Minimum total pressure over a dissociating compound

Premises and conventions

A solid compound AB evaporates by dissociation into atoms of A and diatomic molecules B₂:

AB(s) ⇌ A(g) + ½ B₂(g).

The derivation uses these premises.

(a) The temperature T is fixed and uniform, and solid and vapour are in equilibrium.
(b) The vapour is an ideal gas mixture of A and B₂. An undissociated species AB(g) is added at a later stage.
(c) The solid has the composition AB, with deviations from it too small to enter the atom balance. Its chemical potential is taken as constant throughout its stability range, independent of pressure and of these deviations.
(d) The stability range is bounded on the A-rich side by the partial pressure p_A = a, at which a second, A-rich condensed phase appears. On the B-rich side it is bounded by p_B2 = b, at which a B-rich condensed phase appears.

The total pressure is P = p_A + p_B2. The standard pressure is p°, R is the gas constant, and ΔG° is the standard Gibbs energy of the reaction as written, per mole of AB.

The constraint between the partial pressures

Equilibrium requires

μ_AB = μ_A + ½ μ_B2.

For each ideal gas i, μ_i = μ_i° + RT ln(p_i/p°). By premise (c), μ_AB = μ_AB°. Substitution gives

μ_AB° = μ_A° + ½ μ_B2° + RT ln[(p_A/p°)(p_B2/p°)^(1/2)].

With ΔG° = μ_A° + ½ μ_B2° − μ_AB°, this becomes

(p_A/p°)(p_B2/p°)^(1/2) = κ, κ = exp(−ΔG°/RT).

Multiplication by (p°)^(3/2) gives the constraint

p_A p_B2^(1/2) = K, K = κ (p°)^(3/2). (1)

K has the dimension of pressure to the power 3/2 and depends on T but not on the ratio of the two gases. One degree of freedom therefore remains at fixed T: p_B2 can be chosen within the stability range, and p_A follows from (1).

The stationary point

Write y = p_B2 > 0. Equation (1) gives p_A = K y^(−1/2), so that

P(y) = K y^(−1/2) + y,
dP/dy = 1 − (K/2) y^(−3/2). (2)

The derivative vanishes when y^(3/2) = K/2. This has one positive solution, denoted p*:

p_B2 = p* = (K/2)^(2/3). (3)

The pressure of A follows from (1). Since K = 2 (p*)^(3/2),

p_A = K/(p*)^(1/2) = 2p*. (4)

The sum of (3) and (4) is

P_min = 3p* = 3 (K/2)^(2/3), at p_A = 2 p_B2. (5)

Proof that the point is the global minimum

Let x = (p_B2/p*)^(1/2), with x > 0. Then p_B2 = p* x², and (1) gives p_A = 2p*/x. Hence

P = p* (x² + 2/x). (6)

Subtract 3p* and bring the terms over the common denominator x:

P − 3p* = p* (x³ − 3x + 2)/x = p* (x − 1)² (x + 2)/x. (7)

The factorisation is checked by expansion: (x² − 2x + 1)(x + 2) = x³ − 3x + 2. For x > 0 every factor on the right of (7) is non-negative, and the product vanishes at x = 1 alone. Thus P ≥ 3p* for every positive pair of pressures that satisfies (1), with equality at p_A = 2 p_B2.

The role of the stability range

By premise (d), the compound is the sole condensed phase when p_A ≤ a and p_B2 ≤ b. The first condition reads K y^(−1/2) ≤ a, or y ≥ (K/a)². The accessible interval is therefore

(K/a)² ≤ p_B2 ≤ b. (8)

It is non-empty if K ≤ a b^(1/2). The minimum (5) lies in it if

a ≥ 2p* and b ≥ p*. (9)

If one condition in (9) fails, the least pressure lies at an end of the interval. This follows from (2): P falls with y for y < p* and rises with y for y > p*. There are two cases.

If a < 2p*, the whole interval lies above p*. The least pressure is at the A-rich end and equals a + (K/a)².

If b < p*, the whole interval lies below p*. The least pressure is at the B-rich end and equals b + K/b^(1/2).

Both conditions cannot fail together, because then a b^(1/2) < 2 (p*)^(3/2) = K, and the interval would be empty.

Composition of the vapour at the minimum

In an ideal mixture at one temperature and volume, the amounts of the gases are proportional to their partial pressures. The ratio of A atoms to B atoms in the vapour is therefore p_A/(2 p_B2). At the minimum this ratio is 1, which is the composition of the compound.

A closed vessel that initially holds solid AB and no gas reaches this point, provided that some solid remains and (9) holds. All atoms in its vapour come from the solid, which by premise (c) releases equal numbers of A and B atoms. Hence p_A = 2 p_B2 and P = P_min. If an excess of A or of B is then present in the vapour, x differs from 1, and by (7) the total equilibrium pressure is higher.

If molecules AB(g) are also present as an ideal gas, the equilibrium AB(s) ⇌ AB(g) fixes their pressure p_AB at a value independent of x. The total pressure is then P + p_AB. The minimum stays at p_A = 2 p_B2, and its value becomes 3p* + p_AB. The sections below again take p_AB = 0.

Behaviour near the minimum

Let u = ln(p_B2/p*), so that x² = e^u. Equation (6) becomes

P = p* (e^u + 2e^(−u/2)).

The expansions e^u = 1 + u + u²/2 + … and 2e^(−u/2) = 2 − u + u²/4 − … have opposite linear terms. Their sum gives

P = P_min [1 + u²/4 + O(u³)]. (10)

A small relative change of p_B2 thus changes the total pressure in second order.

Loss through an effusion orifice

Now let the vapour leave through a small thin orifice into vacuum. The additional premises are molecular flow, no return flux, and an orifice so small that solid and vapour inside stay in equilibrium. With molecular masses m_A and m_B2 and the Boltzmann constant k_B, kinetic theory gives the number of molecules leaving per unit area and time:

J_i = p_i/(2π m_i k_B T)^(1/2). (11)

In a steady state the vapour composition inside is constant and the solid keeps the composition AB. Equal numbers of A and B atoms must then leave, so J_A = 2 J_B2. With (11),

p_A/p_B2 = 2 (m_A/m_B2)^(1/2). (12)

The parametrisation used in (6) gives p_A/p_B2 = 2/x³. Comparison with (12) yields

x = (m_B2/m_A)^(1/6),
p_B2 = p* (m_B2/m_A)^(1/3), p_A = 2p* (m_A/m_B2)^(1/6). (13)

The steady effusing state therefore coincides with the minimum of total pressure if m_A = m_B2. For unequal masses its total pressure P_eff is higher, by (7). Since u = 2 ln x = (1/3) ln(m_B2/m_A), equation (10) gives, to leading order in the logarithm,

P_eff/P_min − 1 ≈ (1/36) [ln(m_B2/m_A)]². (14)

The steady state minimises a different sum. From (1) and (11), the product J_A J_B2^(1/2) is constant at fixed T. It has the same form as (1), with fluxes in place of pressures. The proof above then shows that the total molecular flux J_A + J_B2 is least at J_A = 2 J_B2, which is the condition for loss at the composition of the compound.

Numerical illustration: a model of ZnS at 1300 K

Take A = Zn and B₂ = S₂, with p° = 100 kPa. The model has an assumed reaction Gibbs energy ΔG° = 125 kJ/mol at this temperature. Its assumed stability limits are a = 300 kPa for Zn and b = 1000 kPa for S₂. The pressures below are results of this model.

The exponent is ΔG°/RT = 11.6, which gives κ = 9.50 × 10⁻⁶. Equations (3) to (5) then yield

p_S2 = p° (κ/2)^(2/3) = 28.25 Pa,
p_Zn = 2 p_S2 = 56.50 Pa,
P_min = 84.75 Pa.

Both partial pressures lie below their assumed limits, so (9) is satisfied. By (8), the accessible S₂ pressures run from 1.00 × 10⁻⁶ Pa to 1000 kPa.

A fourfold S₂ pressure corresponds to x = 2. Equation (6) then gives P = 5p* = 141.2 Pa, which is 5/3 of the minimum. One quarter of the S₂ pressure corresponds to x = 1/2 and gives P = (17/4)p* = 120.1 Pa, which is 17/12 of the minimum. The total pressure rises on both sides.

How do the two partial pressures combine to give a minimum of the total pressure? The plot shows P, p_Zn and p_S2 against p_S2 on logarithmic axes, with T = 1300 K and ΔG° = 125 kJ/mol held fixed. The total follows p_Zn at low S₂ pressure and p_S2 at high S₂ pressure, and its minimum, at the marked p* = 28.25 Pa, lies to the left of the crossing of the partial pressures, where p_Zn is still twice p_S2.

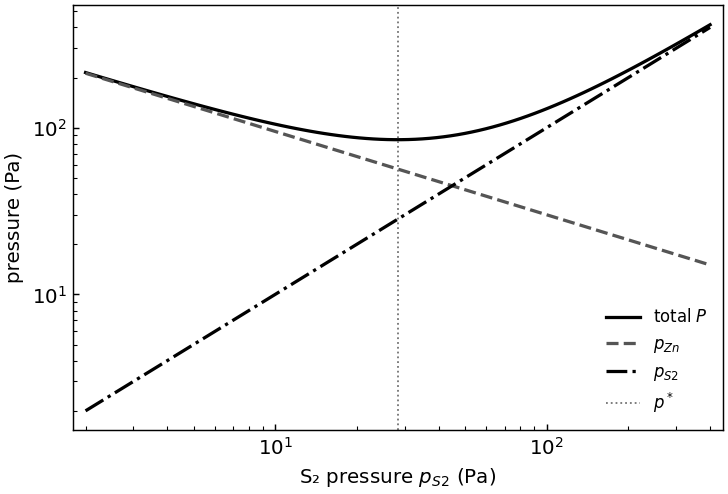

For steady effusion, the masses are m_Zn = 65.38 amu and m_S2 = 64.12 amu. Equation (13) gives p_S2 = 28.07 Pa and p_Zn = 56.68 Pa. The relative excess of the total pressure over P_min is 1.05 × 10⁻⁵, in agreement with (14). In this model the minimum total pressure over the compound at 1300 K is 84.7 Pa, with two Zn atoms in the vapour for each S₂ molecule.